Sputtering yield from the decay of cones on an eroding plane

Problem

Metal contamination has left isolated, straight-sided cones on a silicon surface. The metal has been removed, and from t = 0 the surface is eroded by a uniform Ar⁺ beam directed vertically downward. We treat the target as a homogeneous, isotropic model solid with an assumed atomic density n = 5.0 × 10²² cm⁻³. The flux J counts ions per unit time and per unit area perpendicular to the beam. The incidence angle θ is measured from the local normal, so it is also the inclination of the surface to the horizontal. The yield Y, the number of atoms removed per ion, is taken to depend on θ alone, in the model form

Y(θ) = Y₀ x^f exp[−b(x − 1)],  x = 1/cos θ,  (1)

with Y₀ = Y(0) and f > b > 0. Redeposition, reflected ions, surface diffusion and viscous flow are left out of the model.

The following data are made for the exercise. At J = 3.0 × 10¹⁵ cm⁻² s⁻¹, an exposure of duration T = 1200 s lowers the plane by d = 580 nm relative to a masked area. Three cones have flank angles θᵢ and heights Hᵢ before and Gᵢ after the exposure, each measured from the plane at that moment.

cone | θᵢ (degrees) | Hᵢ (nm) | Gᵢ (nm)
1 | 44.5 | 1210 | 920
2 | 65.5 | 1840 | 1130
3 | 55.0 | 1520 | 1025

The errors are independent, with standard deviations σ_H = 5 nm for each height, σ_d = 5 nm, σ_θ = 0.5° and σ_J/J = 5%. The values of T and n are treated as free of error. Find the lifetimes of the cones, the parameters Y₀, f and b, and the angle of maximum yield, with their standard errors. Use cones 1 and 2 to determine the yield law and cone 3 to test it.

Lifetime of a cone

A surface element of area dA intercepts J cos θ dA ions per unit time, so it recedes along its normal at the speed JY cos θ/n. Its vertical displacement is the normal displacement divided by cos θ. An axially symmetric surface h(r, t) with slope p = −∂h/∂r = tan θ therefore obeys

∂h/∂t = −F(p),  F(p) = JY(θ)/n.  (2)

The rate depends on the slope alone, so a straight flank moves down rigidly and keeps its angle. For a cone of initial height H, the flank and the plane lie at

h_flank = H − r tan θ − JY(θ)t/n,  h_plane = −JY₀t/n.

Take the apex and the foot to remain sharp, so that the surface is the higher of these two at each r. The apex then stands at H − J[Y(θ) − Y₀]t/n above the plane, and the base radius shrinks in proportion. If Y(θ) > Y₀, the cone vanishes after the time

τ = nH/(J[Y(θ) − Y₀]).  (3)

To see how the readings depend on the premise about the edges, differentiate (2) with respect to r. This gives ∂p/∂t − F′(p) ∂p/∂r = 0, so each value of the slope travels toward the axis at the speed

F′(p) = (J/n) cos²θ dY/dθ = (JY/n) sin θ (f cos θ − b).  (4)

By (4), the yield rises from normal incidence to a maximum at the angle θ_m given by cos θ_m = b/f. If the flank angle is below θ_m, no slope between zero and that of the flank travels outward. None can emerge from the apex, which stays sharp.

A slightly rounded foot contains all slopes from zero to that of the flank, and since F′(0) = 0 the shallowest stay behind as a skirt. Let c be the largest F′ in this range. No slope travels faster than c. A corner between two slopes moves at the chord slope of F, which obeys the same bound by the mean-value theorem. In the limit of narrow rounding, the height of the apex thus falls linearly at least until t = R/c, where R = H/tan θ is the initial base radius.

With a sharp foot, τ is the lifetime; with a rounded foot, it is the time to which this linear fall extrapolates. Heights read before R/c determine τ in either case.

Inversion

Write Δᵢ = Hᵢ − Gᵢ for the loss of height. The linear fall of the apex and the recession of the plane give

τᵢ = THᵢ/Δᵢ,  Y₀ = nd/(JT).  (5)

Solving (3) for the yield and inserting (5),

Y(θᵢ)/Y₀ = 1 + nHᵢ/(JY₀τᵢ) = 1 + Δᵢ/d.

Both J and n have cancelled, so they affect Y₀ but not f, b or θ_m. With yᵢ = ln(1 + Δᵢ/d), Lᵢ = ln xᵢ and mᵢ = xᵢ − 1, the logarithm of (1) is linear in the remaining unknowns:

yᵢ = fLᵢ − bmᵢ.  (6)

Cones 1 and 2 give

f = (m₂y₁ − m₁y₂)/D,  b = (L₂y₁ − L₁y₂)/D,  D = L₁m₂ − L₂m₁.  (7)

Because (ln x)/(x − 1) decreases strictly for x > 1, D is nonzero for two distinct, nonzero angles, and the solution is unique. The data give y₁ = 0.405, y₂ = 0.799 and D = 0.123, hence f = 2.04, b = 0.71 and θ_m = 69.8°.

This solution is consistent with the premises. The angle θ_m exceeds all three flank angles. Maximising (4) over the slopes of the steepest cone gives cT = 457 nm, less than the smallest base radius, 839 nm, so a rounding of the foot cannot have reached any apex during the exposure.

Propagation of errors

We work to first order in the errors δ, with angles in radians. Differentiating (5) gives δτ = T(H δG − G δH)/Δ² and δY₀/Y₀ = δd/d − δJ/J. Independent errors add in quadrature:

σ_τ = Tσ_H √(H² + G²)/Δ²,  (σ_Y₀/Y₀)² = (σ_d/d)² + (σ_J/J)².

The results are

τ₁ = 5007 ± 108 s,
τ₂ = 3110 ± 26 s,
τ₃ = 3685 ± 45 s,
Y₀ = 0.81 ± 0.04.

This Y₀ belongs to the model solid and is proportional to the assumed n.

In (6), the errors of length act on the left side and the error of angle on the right. Since dx/dθ = x tan θ, varying both sides gives

Lᵢ δf − mᵢ δb = eᵢ,
eᵢ = (δHᵢ − δGᵢ)/(d + Δᵢ) − kᵢ δθᵢ − uᵢ δd,

where kᵢ = (f − bxᵢ) tan θᵢ and uᵢ = Δᵢ/[d(d + Δᵢ)]. The first two terms of eᵢ are independent from cone to cone and have the combined variance

sᵢ² = 2σ_H²/(d + Δᵢ)² + kᵢ²σ_θ².

The last term is shared by all cones. Two quantities with errors δP = Σ vᵢeᵢ and δQ = Σ wᵢeᵢ therefore have the covariance

cov(P, Q) = Σ vᵢwᵢsᵢ² + (Σ vᵢuᵢ)(Σ wᵢuᵢ)σ_d²,  (8)

and setting P = Q gives a variance. The equations for δf and δb have the same coefficients as (6), so the weights of (e₁, e₂) are (m₂, −m₁)/D for f and (L₂, −L₁)/D for b. They diverge as the two angles approach each other and D → 0. With s₁ = 0.012 and s₂ = 0.0085, equation (8) gives

f = 2.04 ± 0.14,  b = 0.71 ± 0.09,

with the correlation coefficient cov(f, b)/(σ_f σ_b) = 0.997. The term in s₁² supplies 95% of the variance of f, so better readings on the shallower cone would reduce that variance most.

Differentiating cos θ_m = b/f gives

δθ_m = (cos θ_m δf − δb)/(f sin θ_m).

Positively correlated errors of f and b partly cancel in this difference. Combining their weights accordingly in (8),

θ_m = 69.8° ± 1.2°.

Omitting the covariance of f and b would raise the error to 3.1°.

Test with the third cone

The residual ε = y₃ − fL₃ + bm₃ vanishes for error-free data that obey the model. Its error is δε = e₃ − L₃ δf + m₃ δb, again of the form used in (8), now with three weights. The data give ε = 0.008 with σ_ε = 0.018.

With the fitted yield, (3) predicts a lifetime of 3750 s for cone 3, against 3685 s from its own heights. Since τ = TH/[d(exp y − 1)], the predicted minus the measured lifetime is τ₃(1 + d/Δ₃)ε to first order, with the standard error τ₃(1 + d/Δ₃)σ_ε = 142 s. The difference found, 65 s, is smaller than this error, so the yield law inferred from the first two cones accounts for the lifetime of the third.

The incidence angle θ is varied in the plot, which shows the relative yield Y/Y₀ from (1) at fixed f = 2.04 and b = 0.71, together with the values 1 + Δᵢ/d of the three cones. The curve passes through the points of cones 1 and 2 by construction, while cone 3, which was not used in the fit, gives 1.85 against 1.84 on the curve. The maximum at θ_m = 69.8° lies beyond the steepest flank, so both it and the fall toward grazing incidence are extrapolations of the model form.

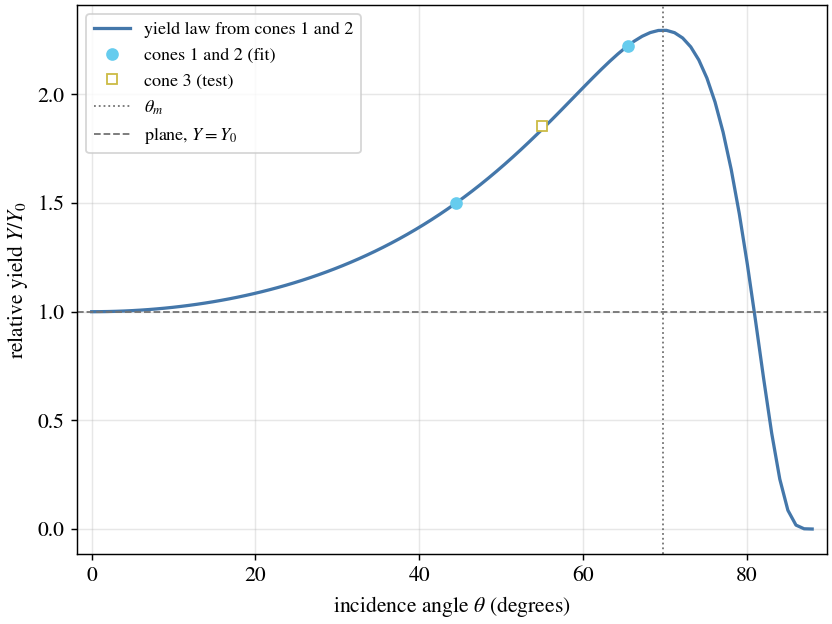

